# Counting rule for multi-sample point-by-point inversion

## Problem

A set of $m$ films of one absorbing photoresist, with unknown thicknesses $d_1,\dots,d_m$, lies on a known substrate. Each film is measured by ellipsometry at the same $W$ wavelengths and at one angle of incidence. The refractive index $n$ and the extinction coefficient $k$ are unknown at each wavelength.

Compare the numbers of data and unknowns by two independent methods. Show that one film is insufficient, find a condition under which two films suffice, and state what each method assumes. Apply the result to a model resist on a silicon-like substrate in the deep ultraviolet.

## Premises and conventions

**P1.** Each film is homogeneous, isotropic and non-magnetic, with plane parallel faces. It lies between an ambient of index 1 and a semi-infinite isotropic substrate of known index $N_{\rm sub}$. The reflection is coherent.

**P2.** At the vacuum wavelength $\lambda_w$ all films have the same index $N_w=n_w+ik_w$, with $n_w>0$ and $k_w>0$ for the time dependence $e^{-i\omega t}$. No dispersion law links different wavelengths. The thickness $d_j$ of film $j$ is the same at all wavelengths.

**P3.** Each film and wavelength gives one complex number $\rho_{jw}=r_p/r_s=\tan\Psi\,e^{i\Delta}$, that is, two real data, at a known oblique angle $\theta$. The data are free of noise and are generated by the model at a set of parameters called the true point.

Define

$$q_0=\cos\theta,\qquad q=\sqrt{N^2-\sin^2\theta},\qquad q_{\rm sub}=\sqrt{N_{\rm sub}^2-\sin^2\theta},$$

with the roots taken in the upper half-plane. The Fresnel coefficients of the upper interface ($a$) and the lower interface ($b$) are

$$a_s=\frac{q_0-q}{q_0+q},\qquad a_p=\frac{N^2q_0-q}{N^2q_0+q},$$

$$b_s=\frac{q-q_{\rm sub}}{q+q_{\rm sub}},\qquad b_p=\frac{N_{\rm sub}^2q-N^2q_{\rm sub}}{N_{\rm sub}^2q+N^2q_{\rm sub}}.$$

The Airy formula $r=(a+bX)/(1+abX)$ for each polarisation gives

$$\rho(N,d)=\frac{(a_p+b_pX)(1+a_sb_sX)}{(1+a_pb_pX)(a_s+b_sX)},\qquad X=e^{i\kappa qd},\qquad \kappa=\frac{4\pi}{\lambda}.\tag{1}$$

The denominators are taken to be non-zero at the true point. Since $\operatorname{Im}N^2=2nk>0$, the root $q$ stays away from its branch cut, and $\rho$ is holomorphic in $N$ and smooth in $d$ near that point.

## Result to be derived

The $2mW$ real data face $2W+m$ real unknowns, so the surplus of data is

$$S=2mW-(2W+m)=(m-1)(2W-1)-1.\tag{2}$$

One film has $S=-1$ for every $W$. Two films have $S=2W-2\ge0$, and they determine all unknowns locally if the Jacobian has full column rank $2W+2$. "Locally" means that the true point has a neighbourhood that contains no other solution.

## Derivation A: rank of the Jacobian

This route linearises the map from parameters to data and finds its kernel.

### A1. Size of the Jacobian

The data are the real and imaginary parts of $mW$ numbers $\rho_{jw}$. The unknowns are $W$ pairs $(n_w,k_w)$ and $m$ thicknesses. The real Jacobian $J$ therefore has $2mW$ rows and $2W+m$ columns, and the difference is Eq. (2).

### A2. Linearisation

The datum $\rho_{jw}$ depends on $N_w$ and $d_j$ and on none of the other unknowns. Holomorphy gives $\partial\rho/\partial k=i\,\partial\rho/\partial n$, so

$$\delta\rho_{jw}=A_{jw}\,\delta N_w+B_{jw}\,\delta d_j,\qquad A=\frac{\partial\rho}{\partial N},\qquad B=\frac{\partial\rho}{\partial d},\tag{3}$$

where $\delta N_w$ is complex and $\delta d_j$ is real. Assume that every $A_{jw}$ and $B_{jw}$ is non-zero at the true point.

Multiplication by $A$ acts on $(\delta n,\delta k)$ as the real matrix

$$\begin{pmatrix}\operatorname{Re}A&-\operatorname{Im}A\\ \operatorname{Im}A&\operatorname{Re}A\end{pmatrix},$$

whose determinant is $|A|^2>0$. Dividing each equation (3) by its $A_{jw}$ thus turns $J$ into a matrix $K$ with the same rank and kernel. Put

$$g_{jw}=\frac{B_{jw}}{A_{jw}},\qquad \mathbf g_j=(g_{j1},\dots,g_{jW}).$$

Regard $\mathbf g_j$ and $\delta\mathbf N=(\delta N_1,\dots,\delta N_W)$ as real vectors with $2W$ components. Their scalar product is $\mathbf u\cdot\mathbf v=\operatorname{Re}\sum_w\bar u_wv_w$, where the bar denotes the complex conjugate. A variation lies in the kernel when

$$\delta\mathbf N=-\mathbf g_j\,\delta d_j\qquad\text{for every }j.\tag{4}$$

### A3. One film

For $m=1$, any $\delta d_1$ satisfies Eq. (4) with a suitable $\delta\mathbf N$. The kernel has dimension one, and the rank is $2W$.

The derivative of the data with respect to the $2W$ index variables is block diagonal, with determinant $\prod_w|A_{1w}|^2\ne0$. By the implicit function theorem, every trial thickness in an interval around $d_1$ has an index spectrum that reproduces all the data. The ambiguity therefore persists in the nonlinear problem as a one-parameter family of solutions. A further wavelength adds two data and two unknowns and leaves the deficit at one.

### A4. Several films

If $\delta\mathbf N=0$ in Eq. (4), every $\delta d_j$ vanishes, because $\mathbf g_j\ne0$. If $\delta\mathbf N\ne0$, every $\mathbf g_j$ is a real multiple of $\delta\mathbf N$. A non-zero kernel thus requires all the $\mathbf g_j$ to be collinear.

Conversely, let $\mathbf g_j=\mu_j\mathbf g_1$ with real $\mu_j\ne0$. Then Eq. (4) is solved by $\delta d_j=\delta d_1/\mu_j$ and $\delta\mathbf N=-\mathbf g_1\delta d_1$, with one free parameter. Hence

$$\operatorname{rank}J=\begin{cases}2W+m-1,&\text{all }\mathbf g_j\text{ collinear},\\ 2W+m,&\text{otherwise}.\end{cases}\tag{5}$$

At full column rank there is a $\sigma>0$ with $|J\,\delta\mathbf x|\ge\sigma|\delta\mathbf x|$ for every parameter change $\delta\mathbf x$, with thicknesses expressed in a fixed unit. By Taylor's theorem the nonlinear remainder is bounded near the true point by $C|\delta\mathbf x|^2$, with a constant $C>0$. The data then change by at least $\sigma|\delta\mathbf x|-C|\delta\mathbf x|^2$, which is positive for $0<|\delta\mathbf x|<\sigma/C$. The true point is an isolated solution.

### A5. Two films

With $\mathbb 1$ the unit matrix of order $2W$,

$$K=\begin{pmatrix}\mathbb 1&\mathbf g_1&0\\ \mathbb 1&0&\mathbf g_2\end{pmatrix},\qquad K^{\mathsf T}K=\begin{pmatrix}2\,\mathbb 1&\mathbf g_1&\mathbf g_2\\ \mathbf g_1^{\mathsf T}&|\mathbf g_1|^2&0\\ \mathbf g_2^{\mathsf T}&0&|\mathbf g_2|^2\end{pmatrix}.$$

The block $2\,\mathbb 1$ has determinant $2^{2W}$, and its Schur complement is

$$\frac12\begin{pmatrix}|\mathbf g_1|^2&-\mathbf g_1\cdot\mathbf g_2\\ -\mathbf g_1\cdot\mathbf g_2&|\mathbf g_2|^2\end{pmatrix}.$$

If $\chi$ is the angle between $\mathbf g_1$ and $\mathbf g_2$, it follows that

$$\det(K^{\mathsf T}K)=2^{2W-2}\,|\mathbf g_1|^2|\mathbf g_2|^2\sin^2\chi.\tag{6}$$

Two thicknesses are thus suitably different when $\sin\chi\ne0$.

For $W=1$ the Jacobian is square, and the wavelength label can be dropped. Order the rows as $\operatorname{Re}\rho_1,\operatorname{Im}\rho_1,\operatorname{Re}\rho_2,\operatorname{Im}\rho_2$ and the columns as $n,k,d_1,d_2$. Subtracting the first two rows of $K$ from the last two gives $\det K=\operatorname{Im}(g_1\bar g_2)$. Restoring the factors $A_j$ gives

$$\det J=|A_1A_2|^2\operatorname{Im}(g_1\bar g_2)=\operatorname{Im}(\bar A_1B_1A_2\bar B_2).\tag{7}$$

## Derivation B: elimination of the thickness and intersection of curves

This route solves Eq. (1) for the thickness in closed form and then works in the space of index spectra.

### B1. The thickness as a function of a trial index

Fix a measured $\rho$ and choose a trial index $N$, which fixes the four Fresnel coefficients. Clearing the denominator of Eq. (1) gives

$$Q(X)=c_2X^2+c_1X+c_0=0,\tag{8}$$

with

$$c_2=b_pb_s(\rho a_p-a_s),\qquad c_0=\rho a_s-a_p,$$

$$c_1=\rho\,(b_s+a_pa_sb_p)-(b_p+a_pa_sb_s).$$

The coefficients do not contain the thickness. Assume that the true value of $X$ is a simple root at the true index. That root then continues to a holomorphic function $X(N)$, which is non-zero nearby because its true value is an exponential. Taking the logarithm gives

$$D(N)=\frac{\operatorname{Log}X(N)+2\pi i\,\ell}{i\kappa\,q(N)}.\tag{9}$$

Here $\operatorname{Log}$ is the principal value at the true index and is continued analytically from there. The integer $\ell$ is chosen so that $D$ equals the true thickness at the true index. Each measurement thus defines a holomorphic function $D_{jw}(N_w)$, the complex thickness that film $j$ would need in order to give $\rho_{jw}$ with the trial index.

### B2. Counting the conditions

By P2 a thickness is real and independent of wavelength. A trial spectrum is therefore compatible with film $j$ when

$$\operatorname{Im}D_{jw}(N_w)=0\quad(w=1,\dots,W),\qquad \operatorname{Re}D_{j1}=\dots=\operatorname{Re}D_{jW}.\tag{10}$$

These are $W$ conditions of reality and $W-1$ conditions of equality, or $2W-1$ for each film. The thicknesses have been eliminated, and the remaining unknowns are the $2W$ components of the spectrum. The surplus is

$$m(2W-1)-2W=2mW-(2W+m),$$

which is Eq. (2).

### B3. One film defines a curve

Assume that $D'_{jw}\ne0$ at the true index. Each $D_{jw}$ then has a local holomorphic inverse $\nu_{jw}$. Conditions (10) say that all $D_{jw}$ of film $j$ equal one real number $t$. Their solutions near the true point form the curve

$$\Gamma_j:\quad t\mapsto\big(\nu_{j1}(t),\dots,\nu_{jW}(t)\big)$$

in the $2W$-dimensional space of spectra. Its tangent at the true spectrum is

$$\boldsymbol\tau_j=\big(1/D'_{j1},\dots,1/D'_{jW}\big)\ne0.$$

Every point of $\Gamma_1$, together with its thickness $t$, reproduces all the data of film 1. One film thus leaves one real number undetermined, whatever the value of $W$.

### B4. Two films define an intersection

The shared spectrum must lie on both $\Gamma_1$ and $\Gamma_2$. By P3 the curves have the true spectrum $\mathbf N^\ast$ in common.

Suppose that other common points $\mathbf N^{(i)}$ converge to $\mathbf N^\ast$. The unit chords

$$\frac{\mathbf N^{(i)}-\mathbf N^\ast}{|\mathbf N^{(i)}-\mathbf N^\ast|}$$

lie on a compact sphere and have a convergent subsequence. Its limit is parallel to $\boldsymbol\tau_1$, because the points lie on $\Gamma_1$. It is also parallel to $\boldsymbol\tau_2$, because they lie on $\Gamma_2$. The tangents must then be collinear.

Consequently, if the tangents are not collinear, $\mathbf N^\ast$ is an isolated intersection. The spectrum is locally determined, and Eq. (9) supplies both thicknesses. For more than two films, one pair of non-collinear tangents isolates the common point in the same way.

The meeting of two curves imposes $2W$ equations on their two parameters, which again gives the surplus $2W-2$. If $d_1=d_2$, the films give identical data, the curves coincide, and the one-parameter family remains.

## Agreement of the two conditions

By construction $\rho(N,D(N))$ equals the measured value for all $N$ near the true index. Differentiation gives $A+BD'=0$, so

$$D'_{jw}=-\frac1{g_{jw}},\qquad \boldsymbol\tau_j=-\mathbf g_j.\tag{11}$$

The angle $\chi$ of Eq. (6) is therefore the angle at which the curves cross. Full column rank and non-collinear tangents are the same condition.

## What each route assumes

**Route A** assumes that each datum depends on one index and one thickness, holomorphically on the first and smoothly on the second, with $A_{jw}\ne0$ and $B_{jw}\ne0$. It makes no other use of Eq. (1), so it holds for any reflection model with these properties. It passes from the linear to the nonlinear problem through the implicit function theorem and Taylor's theorem.

**Route B** assumes the form of Eq. (1), in which the thickness enters through one exponential and $\rho$ is a ratio of quadratics in that exponential. It needs a simple root, a choice of that root and of $\ell$, and $D'_{jw}\ne0$. Other roots and other integers $\ell$ can define further curves, whose intersections the argument does not exclude.

**The regularity conditions are equivalent for Eq. (1).** At a root of Eq. (8),

$$B=-\frac{i\kappa qX\,Q'(X)}{(1+a_pb_pX)(a_s+b_sX)},$$

so the root is simple if and only if $B\ne0$. Equation (11) then makes $D'\ne0$ equivalent to $A\ne0$.

**Both routes** assume P1 to P3 and prove local uniqueness. Their use of P2 has two consequences:

- If the films are different resists with unrelated spectra, $2mW$ data face $m(2W+1)$ unknowns, and each film keeps its own one-parameter family.
- If $k_w$ is known at one wavelength, a single film must also satisfy $\delta k_w=-\operatorname{Im}g_{1w}\,\delta d_1=0$. This removes the kernel provided that $\operatorname{Im}g_{1w}\ne0$.

## Worked model

Take two films with $d_1$ = 120 nm and $d_2$ = 30 nm, measured at $\theta$ = 70° and at the two wavelengths in the table. The photon energies, 6.42 eV and 5.00 eV, exceed the direct gap of Si, 3.35 eV (compiled value, Tiago 2004), and the model substrate is taken to be absorbing. All optical constants in the table are assumed parameters, so the results belong to the model.

| $w$ | $\lambda$ (nm) | film $n$ | film $k$ | substrate $n$ | substrate $k$ |
|---|---|---|---|---|---|
| 1 | 193 | 1.7 | 0.04 | 0.9 | 2.8 |
| 2 | 248 | 1.6 | 0.02 | 1.6 | 3.6 |

Equations (1) and (3) give the following data and derivative ratios.

| $j$ | $w$ | $\operatorname{Re}\rho$ | $\operatorname{Im}\rho$ | $\operatorname{Re}g$ (1/nm) | $\operatorname{Im}g$ (1/nm) |
|---|---|---|---|---|---|
| 1 | 1 | −0.394 | 0.112 | 0.00950 | 5.33 × 10⁻⁴ |
| 1 | 2 | 0.287 | −0.935 | 0.00869 | −7.95 × 10⁻⁴ |
| 2 | 1 | −0.523 | 1.38 | 0.0265 | −0.00326 |
| 2 | 2 | 0.0866 | −1.19 | 0.0319 | −0.00865 |

**Film 1 alone** gives 4 data for 5 unknowns. Impose the wrong thickness 122 nm and solve Eq. (1) for the index. The solution is $n$ = 1.6813, $k$ = 0.0390 at the first wavelength and $n$ = 1.5830, $k$ = 0.0215 at the second. This spectrum is another point of $\Gamma_1$ and reproduces all four data.

**Both films** give 8 data for 6 unknowns. The angle is $\chi$ = 13.2°, so the Jacobian has rank 6 and the solution is locally unique. For the wrong index just found at the first wavelength, Eq. (9) applied to film 2 with $\ell=0$ gives a thickness with real part 30.7 nm and imaginary part 0.129 nm. This violates Eq. (10), so the wrong spectrum does not lie on $\Gamma_2$.

How does the second film single out the true index? The plot shows the tangents to $\Gamma_1$ and $\Gamma_2$ at the true spectrum, projected onto the $(n,k)$ plane at 193 nm, for $d_1$ = 120 nm, $d_2$ = 30 nm and $\theta$ = 70°; along each line a change of that film's thickness keeps its data unchanged to first order. The index found with the wrong thickness of 122 nm lies close to the line of film 1 but off that of film 2, and the two lines meet only at the true index.

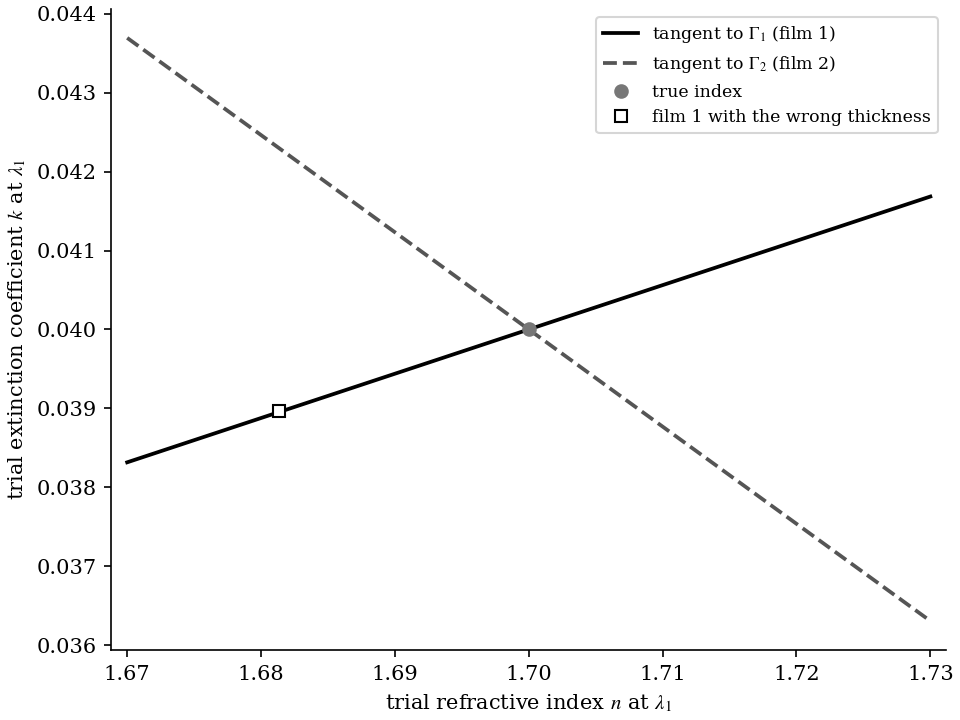

**Unequal thicknesses do not guarantee full rank.** Keep film 1 and use the first wavelength alone. Equation (7) gives $\det J$ = −5.21 × 10⁻⁴ nm⁻² for $d_2$ = 60 nm and $\det J$ = 7.19 × 10⁻⁴ nm⁻² for $d_2$ = 70 nm. Between these thicknesses $|b_sX|>|a_s|$ and $|a_pb_pX|<1$, so the denominator of Eq. (1) has no zero and the determinant is continuous. Since it changes sign, it vanishes at a thickness in this interval, although that thickness differs from $d_1$.